# Scalar spin chirality term of the half-filled triangular Hubbard model

## 1. Premises and conventions

**(P1) Lattice.** A finite piece of a triangular lattice with open boundaries, spacing $L$ and $N$ sites lies in the $xy$ plane. Each site carries one orbital. The orbitals hold $N$ spin-1/2 fermions (half filling) of charge $q$, with $q=-e$ for electrons, $q=+e$ for holes and $e>0$.

**(P2) Hamiltonian.** The hopping amplitude $t$ is real, independent of spin and restricted to nearest neighbours. The repulsion $U>0$ acts on site:

$$H=T+V,\qquad T=-t\sum_{i,j}e^{i\theta_{ij}}h_{ij},\qquad V=U\sum_i n_{i\uparrow}n_{i\downarrow}. \tag{1}$$

The sum in $T$ runs over ordered pairs of neighbours. The operator $h_{ij}=\sum_\sigma c^\dagger_{i\sigma}c_{j\sigma}$ moves a fermion from $j$ to $i$.

**(P3) Field.** A static uniform field $B\hat z=\nabla\times\mathbf A$ enters $T$ through the Peierls phases, taken along straight bonds (SI units):

$$\theta_{ij}=\frac q\hbar\int_{\mathbf r_j}^{\mathbf r_i}\mathbf A\cdot d\mathbf l=-\theta_{ji}.$$

It also gives the Zeeman term $H_Z=-g\mu_BB\,S^z_{\rm tot}$. Both $T$ and $V$ commute with the total spin, so $H_Z$ shifts each level by a multiple of $g\mu_BB$ and leaves the eigenvectors unchanged. It is set aside until Section 7.

**(P4) Strong coupling.** We expand in $t/U$ at fixed $N$, with $|t|\ll U$, and keep the states whose energy tends to zero as $t\to0$.

**Orientation.** The sites of every elementary triangle, pointing up or down, are labelled 1, 2, 3 counterclockwise as seen from $+z$. By Stokes' theorem the phase collected on the path $1\to2\to3\to1$ is

$$\Phi=\theta_{21}+\theta_{32}+\theta_{13}=\frac{qBA_\triangle}{\hbar},\qquad A_\triangle=\frac{\sqrt3}{4}L^2 . \tag{2}$$

Thus $\Phi$ is the flux per triangle in units of $\hbar/q$, and it is gauge invariant.

**Spins.** Spin operators are dimensionless, with $[S^a,S^b]=i\epsilon_{abc}S^c$. Repeated spin and Cartesian indices are summed. The scalar chirality of a triangle is

$$\chi=\mathbf S_1\cdot(\mathbf S_2\times\mathbf S_3).$$

It is Hermitian and invariant under global spin rotations and cyclic relabelling. It changes sign when two labels are exchanged, and under time reversal, $\mathbf S_i\to-\mathbf S_i$.

## 2. Projection on the spin states

At $t=0$ the ground states have one fermion on every site. They span a spin space of dimension $2^N$ with $V=0$. Let $P$ project on this space and let $Q=1-P$. On the range of $Q$ we have $V\ge U$.

One hop out of the spin space makes one empty site and one doubly occupied site. Hence

$$PTP=0,\qquad VTP=U\,TP,\qquad PTV=U\,PT. \tag{3}$$

Let $H\psi=E\psi$ and write $\varphi=P\psi$. The $P$ and $Q$ components of this equation are

$$E\varphi=PT\,Q\psi,\qquad (V+QTQ-E)\,Q\psi=-T\varphi .$$

By (P4) the operator in brackets is invertible on the range of $Q$, and its inverse has the expansion

$$(V+QTQ-E)^{-1}=V^{-1}-V^{-1}(QTQ-E)V^{-1}+\dots$$

The leading term makes $Q\psi$ of order $t/U$. The $P$ component then makes $E$ of order $t^2/U$. The term containing $E$ therefore enters $Q\psi$ at order $t^3/U^3$, and with (3)

$$Q\psi=-\frac1U\,T\varphi+\frac1U\,V^{-1}QT^2\varphi+O(t^3/U^3). \tag{4}$$

Insert (4) in the $P$ component and use $PTV^{-1}Q=PT/U$, which follows from (3). The result is $E\varphi=H_{\rm eff}\varphi$ with

$$H_{\rm eff}=-\frac{PT^2P}{U}+\frac{PT^3P}{U^2}+O(t^4/U^3). \tag{5}$$

Through third order $H_{\rm eff}$ is Hermitian and independent of $E$. It remains to write $PT^2P$ and $PT^3P$ in terms of spins.

## 3. Second order: exchange

Define the on-site bilinears $n_i^{\alpha\beta}=c^\dagger_{i\alpha}c_{i\beta}$. On a singly occupied site $n_i^{\alpha\beta}$ turns spin $\beta$ into spin $\alpha$, and $n_i^{\alpha\alpha}=1$. A bilinear commutes with all operators of other sites. The anticommutation rule reads

$$c_{j\alpha}c^\dagger_{j\beta}=\delta_{\alpha\beta}-n_j^{\beta\alpha}. \tag{6}$$

The operator $X_{ij}=n_i^{\alpha\beta}n_j^{\beta\alpha}$ exchanges the spins on $i$ and $j$. It equals $+1$ on the triplet and $-1$ on the singlet, where $\mathbf S_i\cdot\mathbf S_j$ equals $1/4$ and $-3/4$. So

$$X_{ij}=\tfrac12+2\,\mathbf S_i\cdot\mathbf S_j . \tag{7}$$

Two hops return to the spin space if the second reverses the first. Their Peierls phases cancel. Below, $\doteq$ denotes equality on the spin space. By (6),

$$h_{ij}h_{ji}=c^\dagger_{i\alpha}\,(c_{j\alpha}c^\dagger_{j\beta})\,c_{i\beta}=n_i^{\alpha\beta}\left(\delta_{\alpha\beta}-n_j^{\beta\alpha}\right)\doteq1-X_{ij}. \tag{8}$$

Each bond $\langle ij\rangle$ contributes twice, since either of its sites can be emptied first. The first term of (5) is

$$H^{(2)}=-\frac{2t^2}{U}\sum_{\langle ij\rangle}(1-X_{ij})=J\sum_{\langle ij\rangle}\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14\right),\qquad J=\frac{4t^2}{U}. \tag{9}$$

This term contains no phase $\theta_{ij}$.

## 4. Third order: chirality

### Paths

A product of three hops returns to the spin space if every site is entered as often as it is left. The three directed bonds then form a closed loop. On the lattice (P1) a closed loop of three bonds is an elementary triangle. So $PT^3P$ is a sum over triangles, each traversed in two senses.

The counterclockwise loop consists of $h_{21}$, $h_{32}$ and $h_{13}$. Its amplitude is $(-t)^3e^{i\Phi}$ in whatever order the hops act. Let $G$ be the sum of the six orderings of these three operators. The clockwise loop is the Hermitian conjugate, so one triangle contributes

$$H^{(3)}_\triangle=-\frac{t^3}{U^2}\left(e^{i\Phi}\,PGP+e^{-i\Phi}\,PG^\dagger P\right). \tag{10}$$

Two orderings begin with $h_{21}$, which empties site 1 and fills site 2. The other four follow from these two by cyclic relabelling.

### The doubly occupied site moves

Take the hops in the order $1\to2$, $2\to3$, $3\to1$. Apply (6) on sites 3 and 2:

$$h_{13}h_{32}h_{21}=c^\dagger_{1\alpha}\,(c_{3\alpha}c^\dagger_{3\beta})\,(c_{2\beta}c^\dagger_{2\gamma})\,c_{1\gamma}=n_1^{\alpha\gamma}\left(\delta_{\alpha\beta}-n_3^{\beta\alpha}\right)\left(\delta_{\beta\gamma}-n_2^{\gamma\beta}\right).$$

Multiplying out gives four terms:

$$h_{13}h_{32}h_{21}\doteq1-X_{12}-X_{13}+C,\qquad C=n_1^{\alpha\gamma}n_2^{\gamma\beta}n_3^{\beta\alpha}. \tag{11}$$

The operator $C$ shifts the three spins by one site counterclockwise:

$$C\,|s_1,s_2,s_3\rangle=|s_3,s_1,s_2\rangle .$$

Acting on the same state with two exchanges shows that $C=X_{12}X_{23}$. Hence $C^\dagger=C^{-1}=X_{23}X_{12}$.

### The empty site moves

Take the order $1\to2$, $3\to1$, $2\to3$. The anticommutation rules give $[h_{13},h_{32}]=h_{12}$. With (8) and (11),

$$h_{32}h_{13}h_{21}=h_{13}h_{32}h_{21}-h_{12}h_{21}\doteq C-X_{13}. \tag{12}$$

### Sum of the six orderings

Cyclic relabelling leaves $C$ unchanged and permutes the three exchanges. Write $\Sigma=X_{12}+X_{23}+X_{13}$. The three orderings of type (11) add to $3-2\Sigma+3C$. The three of type (12) add to $3C-\Sigma$. Therefore

$$G\doteq3-3\Sigma+6C .$$

A spin index takes two values, so no state of three spins is totally antisymmetric. The antisymmetriser, which is the sum of the six permutations weighted with their signs, vanishes:

$$1-\Sigma+C+C^{-1}=0. \tag{13}$$

Eliminating $\Sigma$ leaves

$$G\doteq3\,(C-C^{-1}). \tag{14}$$

### From permutations to chirality

By (7) and the spin commutator on site 2,

$$C-C^{-1}=[X_{12},X_{23}]=4\,S_1^aS_3^c\,[S_2^a,S_2^c]=4i\,\epsilon_{acb}\,S_1^aS_2^bS_3^c=-4i\chi. \tag{15}$$

So $PGP=-12i\chi$ and $PG^\dagger P=+12i\chi$. Equation (10) becomes

$$H^{(3)}_\triangle=\frac{12i\,t^3}{U^2}\left(e^{i\Phi}-e^{-i\Phi}\right)\chi=-\frac{24t^3}{U^2}\sin\Phi\;\chi .$$

### Result

Under (P1)–(P4), with every triangle labelled counterclockwise,

$$\boxed{H_{\rm eff}=J\sum_{\langle ij\rangle}\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14\right)+J_\chi\sum_\triangle\chi_\triangle+O(t^4/U^3),\qquad J_\chi=-\frac{24\,t^3}{U^2}\sin\Phi .} \tag{16}$$

Consequences:

- The ratio of the couplings is $|J_\chi|/J=6\,|t\sin\Phi|/U$.
- $J_\chi$ vanishes at $\Phi=0$ and $\Phi=\pi$. For $|\Phi|\ll1$ it is linear in $B$.
- Both $\chi$ and $\sin\Phi$ change sign when time and field are reversed together, so (16) is invariant under this operation.

The absence of a third-order term in $\cos\Phi$ also follows from particle–hole conjugation. The map $c^\dagger_{i\uparrow}\to c_{i\downarrow}$, $c^\dagger_{i\downarrow}\to-c_{i\uparrow}$ preserves each $\mathbf S_i$, and it preserves $V$ at half filling. It sends $h_{ij}\to-h_{ji}$, which amounts to $(t,\Phi)\to(-t,-\Phi)$. The spin Hamiltonian is thus invariant under this change. Its third-order term is odd in $t$ and must be odd in $\Phi$.

## 5. Loop current

### Current of the Hubbard model

The density $n_i=n_{i\uparrow}+n_{i\downarrow}$ commutes with $V$. For $j\ne i$ we have $[h_{ij},n_i]=-h_{ij}$ and $[h_{ji},n_i]=h_{ji}$. The Heisenberg equation is then a continuity equation,

$$q\,\dot n_i=\frac{iq}{\hbar}[T,n_i]=\sum_jI_{j\to i},$$

with the electric current from $j$ to $i$

$$I_{j\to i}=\frac{iqt}{\hbar}\left(e^{i\theta_{ij}}h_{ij}-e^{-i\theta_{ij}}h_{ji}\right)=-\frac q\hbar\,\frac{\partial T}{\partial\theta_{ij}}. \tag{17}$$

In the derivative, $\theta_{ji}=-\theta_{ij}$ varies with $\theta_{ij}$ and all other bonds are held fixed.

### Current in the spin space

Write $I$ for $I_{j\to i}$. It is a single hop, so it obeys (3) in place of $T$. In particular $PIP=0$, and the current comes from the admixture $Q\psi$. Take $\psi=\varphi+Q\psi$ from (4) with $\varphi$ normalised. Collecting powers of $t$ gives

$$\langle\psi|I|\psi\rangle=-\frac{\langle\varphi|IT+TI|\varphi\rangle}{U}+\frac{\langle\varphi|IT^2+TIT+T^2I|\varphi\rangle}{U^2}+O\!\left(\frac{qt^4}{\hbar U^3}\right).$$

The norm of $\psi$ is $1+O(t^2/U^2)$, so dividing by it changes the remainder and leaves the displayed terms intact. The projector $P$ does not depend on the phases. By (17) and the product rule, the displayed terms are the derivative of (5). The current operator in the spin space is therefore

$$I^{\rm eff}_{j\to i}=-\frac q\hbar\,\frac{\partial H_{\rm eff}}{\partial\theta_{ij}}. \tag{18}$$

### Differentiation

Sections 3 and 4 made no use of the uniformity of the field. Equation (16) thus holds for independent bond phases, with each triangle carrying its own $\Phi$. The exchange term has no phase and drops out of (18).

The directed bond $j\to i$ runs counterclockwise around the triangle on its left and clockwise around the triangle on its right. By (2), $\partial\Phi/\partial\theta_{ij}$ is $+1$ for the first and $-1$ for the second. Differentiate, then return to uniform flux:

$$\boxed{I^{\rm eff}_{j\to i}=I_0\,(\chi_{\rm left}-\chi_{\rm right}),\qquad I_0=-\frac q\hbar\frac{\partial J_\chi}{\partial\Phi}=\frac{24\,q\,t^3}{\hbar U^2}\cos\Phi .} \tag{19}$$

On a boundary bond the term of the missing triangle is absent.

Consequences:

- Each triangle carries a counterclockwise loop current $I_0\chi$. Every loop leaves each site it enters, so the current (19) accumulates no charge.
- At zero flux $J_\chi=0$, while $|I_0|=24e|t|^3/(\hbar U^2)$. A spin state with $\langle\chi\rangle\ne0$ on a triangle has a loop current there without an applied field.
- If $\langle\chi\rangle$ is the same on all triangles, the currents cancel on interior bonds. A current $I_0\langle\chi\rangle$ then runs along the boundary.
- By (2) and (19), the orbital moment is $m_z=-\partial H_{\rm eff}/\partial B=A_\triangle I_0\sum_\triangle\chi_\triangle$, which is loop current times area.

## 6. One triangle

### Levels of the spin Hamiltonian

Three spins form one quartet and two doublets. The operator $C$ commutes with the total spin and permutes the three states with $S^z_{\rm tot}=1/2$ cyclically. Its eigenvalues on them are $e^{-iK}$ with $K=0,\pm2\pi/3$. The state with $K=0$ is symmetric and belongs to the quartet. The other two belong to the doublets.

Equations (15) and (13) give

$$\chi=\tfrac12\sin K,\qquad \Sigma=1+2\cos K,$$

and (9) gives $H^{(2)}=J(\cos K-1)$. The quartet has zero energy, chirality and current. The doublets $K=\pm2\pi/3$ have $\chi=\pm\sqrt3/4$ and

$$E_\pm=-\frac{6t^2}{U}\mp\frac{6\sqrt3\,t^3}{U^2}\sin\Phi,\qquad I_\pm=\pm\frac{\sqrt3}{4}I_0 . \tag{20}$$

The flux splits them by

$$\Delta=E_--E_+=-\frac{\sqrt3}{2}J_\chi=\frac{12\sqrt3\,t^3}{U^2}\sin\Phi . \tag{21}$$

### Levels of the Hubbard Hamiltonian

The three-site problem can be solved without expansion, which checks the factor and the sign in (16). Choose the gauge $\theta_{21}=\theta_{32}=\theta_{13}=\Phi/3$. The plane waves $c^\dagger_{k\sigma}=3^{-1/2}\sum_je^{ikj}c^\dagger_{j\sigma}$ with $k=0,\pm2\pi/3$ have energies

$$\varepsilon_k=-2t\cos(k-\Phi/3),\qquad\sum_k\varepsilon_k=0 .$$

Take two up fermions and one down fermion. Let the up fermions fill all wave numbers except $k$, and put the down fermion in $k+K$. This state has total wave number $K$ modulo $2\pi$ and kinetic energy

$$\delta_k=\varepsilon_{k+K}-\varepsilon_k=4t\sin\frac K2\,\sin\left(k+\frac K2-\frac\Phi3\right).$$

Rotation by one site multiplies the state by $e^{-iK}$. On the spin space this rotation is $C$, because a cyclic permutation of three fermion operators is even. So $K$ is the label used above for the levels of the spin Hamiltonian.

Each $K$ block has three states and contains one singly occupied state $\varphi_K$. A single down fermion allows at most one doubly occupied site. Within the block, therefore,

$$V=U\left(1-|\varphi_K\rangle\langle\varphi_K|\right).$$

In each plane-wave state the down fermion is spread uniformly. It sits on the site left free by the up fermions with probability $1/3$, so $\varphi_K$ has weight $1/3$ on each of the three states.

Put $x=U-E$ and $p(x)=\prod_k(x+\delta_k)$. The matrix $H-E$ is diagonal up to a term of rank one, and the matrix determinant lemma gives

$$\det(H-E)=p(x)-\frac U3\,p'(x).$$

For three angles $y$, $y+2\pi/3$, $y+4\pi/3$ the sines have sum $0$, sum of squares $3/2$ and product $-\frac14\sin3y$. For $K=\pm2\pi/3$ the prefactor of the sine in $\delta_k$ is $\pm2\sqrt3\,t$, and $3y=\pm\pi-\Phi$. Hence

$$p(x)=x^3-9t^2x\mp6\sqrt3\,t^3\sin\Phi .$$

The condition $\det(H-E)=0$ becomes

$$E\,(U-E)^2-9t^2E+6t^2U\pm6\sqrt3\,t^3\sin\Phi=0. \tag{22}$$

Solve (22) order by order for the root that vanishes at $t=0$:

$$E_\pm=-\frac{6t^2}{U}+\frac{18t^4}{U^3}\mp\frac{6\sqrt3\,t^3}{U^2}\left(1-\frac{15t^2}{U^2}\right)\sin\Phi+O(t^6/U^5). \tag{23}$$

The terms of second and third order reproduce (20). On one triangle the leading correction to the splitting (21) is the factor $1-15t^2/U^2$.

By (17) and the Hellmann–Feynman theorem the current is $-(q/\hbar)\,\partial E/\partial\Phi$. Implicit differentiation of (22) gives

$$I_\pm=\pm\frac q\hbar\,\frac{6\sqrt3\,t^3\cos\Phi}{(U-E_\pm)(U-3E_\pm)-9t^2}. \tag{24}$$

The denominator tends to $U^2$ as $t/U\to0$, which reproduces the current in (20).

## 7. Zeeman term

Let $E_Z=|g\mu_BB|$. On one triangle the lowest quartet state lies at $-3E_Z/2$. Through third order the lowest doublet state lies at $-3J/2-|\Delta|/2-E_Z/2$. For $\Delta\ne0$ the ground state is therefore a chiral doublet state if

$$E_Z<\tfrac12\left(3J+|\Delta|\right). \tag{25}$$

Above this threshold the ground state is fully polarised, with zero chirality and zero loop current. The coefficients $J$, $J_\chi$ and $I_0$ do not depend on $g$.

## 8. Numerical illustration: a WSe₂/WS₂ moiré lattice

The compiled bulk lattice constants (arXiv:1605.07067) are $a_1=$ 3.282 Å for WSe₂ and $a_2=$ 3.153 Å for WS₂. Suppose two aligned layers keep these values. The moiré reciprocal vectors are the differences of those of the layers, so the period is $a_1a_2/(a_1-a_2)=$ 8.02 nm. We take $L=$ 8 nm and a perpendicular field $B=$ 10 T.

Model the moiré lattice by (P1)–(P4), with one hole ($q=+e$) per moiré site. Assume $t=$ 2 meV and $U=$ 50 meV, so that $t/U=$ 0.040. The energies and currents below belong to this model and rest on these assumed parameters.

| Quantity | Equation | Value |
|---|---|---|
| Triangle area $A_\triangle$ | (2) | 27.7 nm² |
| Phase per triangle $\Phi$ | (2) | 0.421 rad |
| Exchange $J$ | (9) | 0.320 meV |
| Chiral coupling $J_\chi$ | (16) | −0.0314 meV |
| Ratio $\lvert J_\chi\rvert/J$ | (9), (16) | 0.0981 |
| Current coefficient $I_0$ | (19) | 17.1 nA |
| Doublet splitting $\Delta$ of one triangle | (21) | 0.0272 meV |
| Loop current $I_+$ of one triangle | (20) | 7.39 nA |

Since $J_\chi<0$, the lower doublet of an isolated triangle has $\chi=+\sqrt3/4$. Its current flows counterclockwise. Its orbital moment $A_\triangle I_+$ is parallel to the field and equals 0.0221 $\mu_B$.

Without expansion, (22) gives a splitting of 0.0265 meV and (24) gives a current of 7.21 nA. This splitting is 0.9765 times the third-order value, against $1-15t^2/U^2=$ 0.9760 from (23).

The exact splitting keeps nearly the shape $\sin\Phi$ of (21) between $\Phi=0$ and $\Phi=\pi$, but falls further below the third-order value as $t/U$ grows. The curves compare (21) with the splitting from (22), in units of $12\sqrt3\,t^3/U^2$, for $t/U=$ 0.04, 0.08 and 0.16 at $U=$ 50 meV. The vertical line marks the phase $\Phi=$ 0.421 rad of the moiré lattice at $B=$ 10 T.

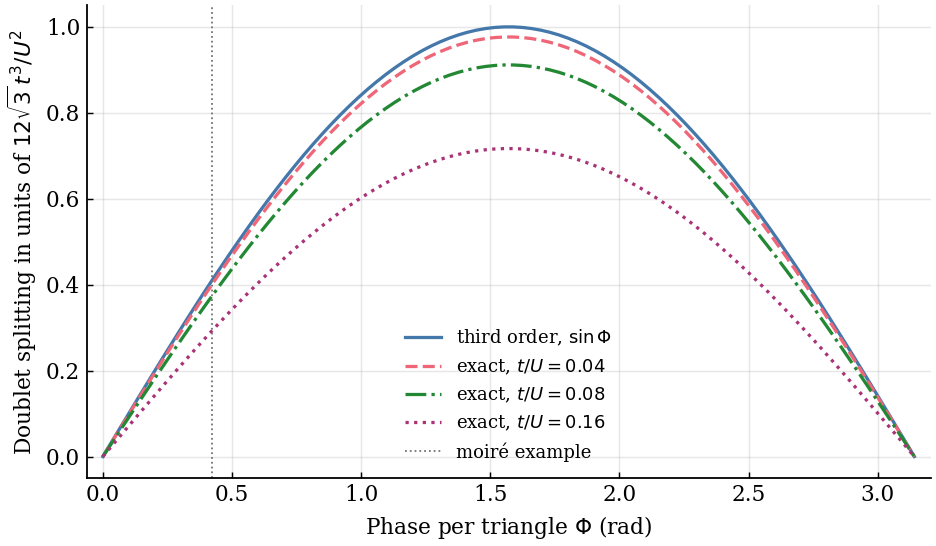

The threshold (25) is $E_Z=$ 0.494 meV, which at this field corresponds to $|g|=$ 0.85. For smaller $|g|$ the ground state of the isolated triangle carries the loop current $I_+$. For larger $|g|$ the ground state is polarised, and the current $I_+$ belongs to an excited level.